An electron is bound to a point nucleus of charge $Z$. Its relativistic 1s level $\varepsilon$ can be found from a Schrödinger-like equation in which the mass depends on position and on the energy itself:

$$M(r)=1+\frac{\varepsilon-V(r)}{2c^2},$$

in atomic units, with $V=-Z/r$ and $c\approx137$. The level must be known before the equation for it can be written down, so one iterates. Put a guess for the energy into $M$, solve for the level, put the result back into $M$, and repeat. The figure follows the error of this procedure when the first guess is zero. The charge $Z=136$ belongs to no known element; it is included to bring $Z$ close to $c$.

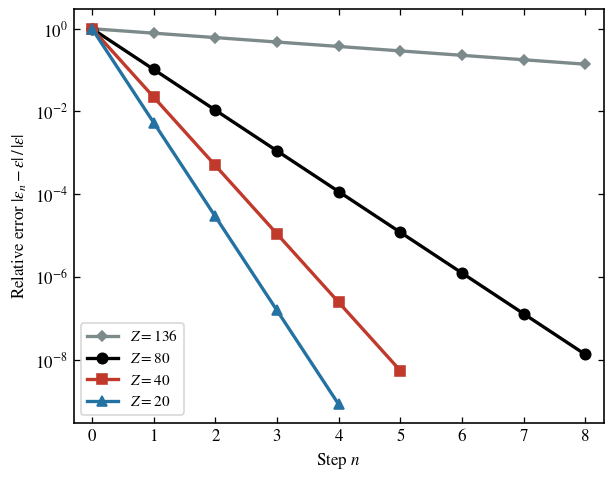

**Question.** The same procedure, with the same first guess, is run for $Z=10$. Roughly what relative error remains after step 4?

- **A.** $2\times10^{-10}$
- **B.** $5\times10^{-11}$
- **C.** $3\times10^{-12}$
- **D.** $1\times10^{-14}$

**Answer: C.**

Each set of points falls on a straight line on the logarithmic axis, so every step multiplies the error by a fixed factor $q$. Since all lines start at 1, $q$ can be read directly at $n=1$. Compare the blue, red and black points there: each doubling of $Z$ raises $q$ by a factor of four or a little more. For light ions, then, $q\propto Z^2$.

The mass explains this. An error $\delta E$ in the guess changes $M$ by $\delta E/(2c^2)$. Kinetic energy goes as $1/M$, so the new level is wrong by about $-T\,\delta E/(2c^2)$, where $T\approx Z^2/2$ is the kinetic energy of the 1s electron. Hence

$$q\approx\frac{1}{4}\left(\frac{Z}{c}\right)^2 .$$

The minus sign means that the guesses land alternately above and below the true level, which the plotted magnitude hides.

Going from $Z=20$ to $Z=10$ divides $q$ by 4. Four steps use that factor four times, so the error is $4^4=256$ times smaller than at the last blue point. Read that point and divide: the result is C. The formula agrees, since $q\approx0.00133$ gives $q^4\approx3\times10^{-12}$.

**Why the others fail**

- **A** divides the last blue point by 4 only once. The gain is made anew at every step, which is why the lines fan out from their common start instead of running parallel.
- **B** takes $q\propto Z$, so that the error shrinks by $2^4=16$ relative to blue. With that rule, the red point at $n=1$ would lie only a factor of two above the blue one. The drawn gap is about twice that factor.
- **D** takes $q\propto Z^4$. This is the power law for the leading relativistic shift of the level in absolute energy, but $q$ compares one error with the previous one. A fourth power would lift the red point at $n=1$ to about 0.09, almost onto the black one.

**How far the law reaches.** For $Z=136$ the $Z^2$ formula predicts $q\approx0.25$. Check the grey point at $n=1$: it lies about three times higher. The estimate treated the change of mass as a small correction to a nonrelativistic electron, and that no longer holds here. The exact factor for this model is

$$q=\frac{1-\gamma}{1+\gamma},\qquad \gamma=\sqrt{1-(Z/c)^2},$$

which reduces to the $Z^2$ law for $Z\ll c$ and approaches 1 as $Z$ approaches $c$. The iteration still converges at $Z=136$, but each step removes only about a fifth of the remaining error.